\section*{High-temperature heat capacity and entropy from phonon moments}

\textbf{Lecturer.} Take a crystal of $N$ identical atoms under these premises. The volume is fixed, the vibrations are harmonic, and no other degrees of freedom are thermally excited. The boundary conditions are periodic and the centre of mass is held fixed, which leaves $3N-3$ normal modes. All their frequencies $\nu_j$ are positive and independent of temperature. For each mode define
\begin{equation}
x_j=\frac{h\nu_j}{kT},
\end{equation}
with $k$ the Boltzmann constant. Angle brackets denote the mean over modes. As $N\to\infty$, the mode averages used below are taken to approach finite limits. We want the molar heat capacity $C_V$ and the molar entropy $S$ when $T$ is high.

\textbf{Student.} Why do you hold the centre of mass? I was promised $3N$ modes.

\textbf{Lecturer.} A uniform translation costs no potential energy, so it would enter as three modes with $\nu=0$, and $\ln x$ diverges there. Removing them costs nothing in the limit. If a vibration contributes $s(x)$ to the entropy, one mole of atoms has
\begin{equation}
S=\frac{N_A}{N}(3N-3)\langle s\rangle
=3N_A\left(1-\frac1N\right)\langle s\rangle
\;\longrightarrow\;3N_A\langle s\rangle .
\label{eq:molar}
\end{equation}
The same factor multiplies the heat capacity. Since $N_Ak=R$, an average of $s/k$ receives the prefactor $3R$.

\textbf{Student.} Then one mode is enough to start with. Its levels are $(n+\tfrac12)h\nu$.

\textbf{Lecturer.} Yes. Because $0<e^{-x}<1$, its partition function is a convergent geometric series:
\begin{equation}
q=\sum_{n=0}^{\infty}e^{-x(n+1/2)}
=\frac{e^{-x/2}}{1-e^{-x}}=\frac{1}{2\sinh(x/2)} .
\end{equation}
The modes are independent, so their partition functions multiply and their free energies add. One mode has the free energy
\begin{equation}
f=-kT\ln q=kT\,\varphi(x),\qquad
\varphi(x)=\ln\!\left[2\sinh(x/2)\right].
\end{equation}
At fixed $\nu$ we have $dx/dT=-x/T$. With the shorthand $D=x\,d/dx$, the entropy is
\begin{equation}
\frac{s}{k}=-\frac1k\frac{\partial f}{\partial T}
=D\varphi-\varphi
=\frac x2\coth\frac x2-\ln\!\left[2\sinh\frac x2\right],
\label{eq:s}
\end{equation}
and the heat capacity is
\begin{equation}
\frac{c}{k}=\frac Tk\frac{\partial s}{\partial T}
=-D\,\frac{s}{k}
=\frac{(x/2)^2}{\sinh^2(x/2)} .
\label{eq:c}
\end{equation}

\textbf{Student.} Now you expand in powers of $x$ and average. I object. A power series has a radius of convergence, and you have not told me how large $x$ may be.

\textbf{Lecturer.} Then let us replace the power series by inequalities that hold for every $x>0$. Euler's product for the hyperbolic sine is
\begin{equation}
\sinh z=z\prod_{n=1}^{\infty}\left(1+\frac{z^2}{\pi^2n^2}\right).
\end{equation}
Put $z=x/2$ and take the logarithm:
\begin{equation}
\varphi(x)=\ln x+\sum_{n=1}^{\infty}\ln(1+u_n),\qquad
u_n=\frac{x^2}{4\pi^2n^2}.
\label{eq:product}
\end{equation}
The logarithm of $x$ has separated from a sum that vanishes as $x\to0$.

\textbf{Student.} You need derivatives of that infinite sum. May you differentiate it term by term?

\textbf{Lecturer.} We check. Since $Du_n=2u_n$,
\begin{equation}
D\ln(1+u_n)=\frac{2u_n}{1+u_n},\qquad
D^2\ln(1+u_n)=\frac{4u_n}{(1+u_n)^2}.
\end{equation}
For $0<x\le X$, the term and these two derivatives are at most $U_n$, $2U_n$ and $4U_n$, where $U_n=X^2/(4\pi^2n^2)$. The sum of $U_n$ converges. By the Weierstrass test all three series converge uniformly on this interval, so two termwise derivatives are allowed. The number $X$ was arbitrary, so this covers every positive $x$.

Insert \eqref{eq:product} into \eqref{eq:s}. The term $\ln x$ contributes $1-\ln x$, and
\begin{equation}
\frac{s}{k}=1-\ln x+\sum_{n=1}^{\infty}H(u_n),\qquad
H(u)=\frac{2u}{1+u}-\ln(1+u).
\label{eq:sH}
\end{equation}
Applying $-D$ gives
\begin{equation}
\frac{c}{k}=1-\sum_{n=1}^{\infty}2u_nH'(u_n),\qquad
H'(u)=\frac{2}{(1+u)^2}-\frac{1}{1+u}=\frac{1-u}{(1+u)^2}.
\label{eq:cH}
\end{equation}

\textbf{Student.} So one function, $H'$, controls both corrections. How do you bound it?

\textbf{Lecturer.} By subtracting. For $u\ge0$,
\begin{align}
1-H'(u)&=\frac{u(3+u)}{(1+u)^2}\ge0,\\
H'(u)-(1-3u)&=\frac{u^2(5+3u)}{(1+u)^2}\ge0 .
\end{align}
Therefore $1-3u\le H'(u)\le1$. Integrate from $0$, where $H(0)=0$, to obtain the first line below. Multiply by $2u$ to obtain the second:
\begin{align}
u-\tfrac32u^2&\le H(u)\le u,\\
2u-6u^2&\le 2uH'(u)\le 2u .
\end{align}
The sums over $n$ follow from $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$:
\begin{equation}
\sum_{n=1}^{\infty}u_n=\frac{x^2}{24},\qquad
\sum_{n=1}^{\infty}u_n^2=\frac{x^4}{1440}.
\end{equation}
With these, \eqref{eq:sH} and \eqref{eq:cH} become
\begin{align}
1-\ln x+\frac{x^2}{24}-\frac{x^4}{960}
&\le\frac{s}{k}\le1-\ln x+\frac{x^2}{24},
\label{eq:sbound}\\
1-\frac{x^2}{12}
&\le\frac{c}{k}\le1-\frac{x^2}{12}+\frac{x^4}{240}.
\label{eq:cbound}
\end{align}

\textbf{Student.} The signs of the quadratic terms differ. Should a quantum correction not lower both quantities?

\textbf{Lecturer.} The relation $c=T\,\partial s/\partial T$ decides. At fixed frequency $x^2$ is proportional to $T^{-2}$, so
\begin{equation}
T\frac{\partial}{\partial T}\left(\frac{x^2}{24}\right)
=-\frac{x^2}{12}.
\end{equation}
A positive term in the entropy that decays on heating is a negative term in the heat capacity. The factor of two between the denominators comes from the same derivative.

\textbf{Student.} And averaging over the modes cannot spoil the inequalities?

\textbf{Lecturer.} An average has non-negative weights, so it preserves them. Average \eqref{eq:sbound} and \eqref{eq:cbound}, then use the molar prefactor from \eqref{eq:molar}:
\begin{align}
C_V&=3R\left[1-\frac{\langle x^2\rangle}{12}+r_C\right],
&0&\le r_C\le\frac{\langle x^4\rangle}{240},
\label{eq:Cfinal}\\
S&=3R\left[1-\langle\ln x\rangle+\frac{\langle x^2\rangle}{24}-r_S\right],
&0&\le r_S\le\frac{\langle x^4\rangle}{960}.
\label{eq:Sfinal}
\end{align}
For a fixed set of frequencies, $\langle x^2\rangle$ falls as $T^{-2}$, and the bounds on the remainders fall as $T^{-4}$. That is the meaning of the high-temperature expansion here.

\textbf{Student.} The entropy contains an average logarithm. Why not simply put the average frequency into the logarithm?

\textbf{Lecturer.} Because the logarithm turns a product into a sum. For $M=3N-3$ modes define the geometric-mean frequency
\begin{equation}
\nu_g=\left(\prod_{j=1}^{M}\nu_j\right)^{1/M}.
\end{equation}
Then
\begin{equation}
\langle\ln x\rangle
=\frac1M\sum_{j=1}^{M}\ln\frac{h\nu_j}{kT}
=\ln\frac{h\nu_g}{kT},
\end{equation}
and the leading entropy is
\begin{equation}
S_0=3R\left[1+\ln\frac{kT}{h\nu_g}\right].
\label{eq:S0}
\end{equation}
In the limit $N\to\infty$, $\nu_g$ is defined by the limiting average of the logarithm. The arithmetic mean $\langle\nu\rangle$ is at least as large as $\nu_g$, by the inequality of arithmetic and geometric means. Putting it into \eqref{eq:S0} therefore lowers the entropy by
\begin{equation}
\Delta S=3R\ln\frac{\langle\nu\rangle}{\nu_g}\ge0 .
\label{eq:shift}
\end{equation}

\textbf{Student.} Show me two spectra with the same arithmetic mean and different entropies.

\textbf{Lecturer.} Let the first have all modes at $\nu_0$. Let the second have half its modes at $\nu_0(1-\delta)$ and half at $\nu_0(1+\delta)$, with $0<\delta<1$. Both have the arithmetic mean $\nu_0$. The second has
\begin{equation}
\nu_g=\nu_0\sqrt{1-\delta^2},
\end{equation}
so its leading entropy is larger by $-\tfrac32R\ln(1-\delta^2)$. The soft half gains more entropy than the stiff half loses.

\textbf{Student.} I could avoid the geometric mean. I would take your high-temperature $C_V$, divide by $T$ and integrate.

\textbf{Lecturer.} Try it. Write $\langle x^2\rangle=A/T^2$, with $A$ independent of temperature. Up to the remainder,
\begin{equation}
\int\frac{C_V}{T}\,dT
=3R\left[\ln T+\frac{A}{24T^2}\right]+\text{constant}.
\end{equation}
The second term is $\langle x^2\rangle/24$, as it should be. Comparison with \eqref{eq:S0} identifies the constant as $3R[1+\ln(k/h\nu_g)]$. The first two terms of the high-temperature $C_V$ contain $R$ and $\langle\nu^2\rangle$, and two spectra can share $\langle\nu^2\rangle$ while differing in $\nu_g$. Your integration gives entropy differences between high temperatures, but leaves this constant undetermined.

\textbf{Student.} Then give me numbers for silicon at 1200 K.

\textbf{Lecturer.} We need a frequency distribution. As a model, use the Debye distribution with the compiled Debye temperature of silicon, $\Theta=645$ K (R{\aa}sander 2015), and assume that this value applies at the fixed volume considered here. The results are those of this Debye model. Its cutoff frequency obeys $h\nu_D=k\Theta$. With $z=\nu/\nu_D$, the normalized density is $3z^2$ on $0<z<1$.

\textbf{Student.} That density reaches down to zero frequency. Does your logarithm diverge after all?

\textbf{Lecturer.} The factor $z^2$ suppresses it. Integration by parts gives
\begin{equation}
\int_0^1 3z^2\ln z\,dz
=\left[z^3\ln z\right]_0^1-\int_0^1z^2\,dz=-\frac13 ,
\end{equation}
because $z^3\ln z\to0$ as $z\to0$. Let $y=\Theta/T$, so $x=yz$. The averages are
\begin{equation}
\langle\ln x\rangle=\ln y-\frac13,\qquad
\langle x^2\rangle=\frac{3y^2}{5},\qquad
\langle x^4\rangle=\frac{3y^4}{7}.
\end{equation}
Here $y=0.5375$, which gives $-\langle\ln x\rangle=0.9542$ and $\langle x^2\rangle=0.1733$. Without the remainders, \eqref{eq:Cfinal} and \eqref{eq:Sfinal} yield
\begin{align}
C_V&=24.58\ \mathrm{J\,mol^{-1}\,K^{-1}},\\
S&=48.92\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\end{align}

\textbf{Student.} How much can the discarded remainders change these values?

\textbf{Lecturer.} Within the model, the bounds answer that. The full $C_V$ lies above the truncated value by at most 3.7 mJ mol$^{-1}$ K$^{-1}$. The full $S$ lies below its truncated value by at most 0.93 mJ mol$^{-1}$ K$^{-1}$. Numerical averaging of the closed forms \eqref{eq:c} and \eqref{eq:s} gives 24.587 and 48.923 J mol$^{-1}$ K$^{-1}$, inside both intervals.

The gap between the two bounds on $C_V$ closes on heating, with the full Debye average between them, when all three are plotted against $T$ at fixed $\Theta=645$ K. Towards the cold end the truncated expansion, which is the lower bound, drops visibly below the full average, while on the hot side the curves merge and approach $3R$ from below.

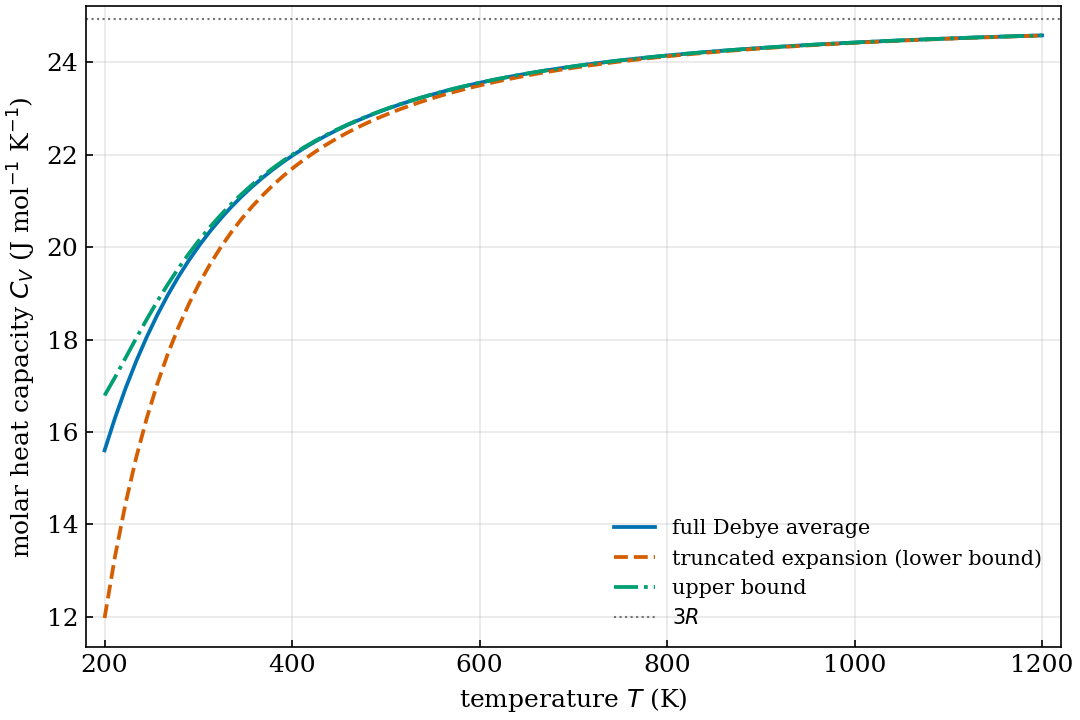

\textbf{Student.} And if I had used the arithmetic-mean frequency?

\textbf{Lecturer.} The Debye density gives $\langle\nu\rangle=\tfrac34\nu_D$ and $\nu_g=e^{-1/3}\nu_D$. By \eqref{eq:shift}, your entropy would be too low by
\begin{equation}
\Delta S=3R\left[\ln\frac34+\frac13\right]
=1.14\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\end{equation}
The quadratic correction $3R\langle x^2\rangle/24$ amounts to 0.180 J mol$^{-1}$ K$^{-1}$. In this model, choosing the wrong mean costs more than leaving out that correction.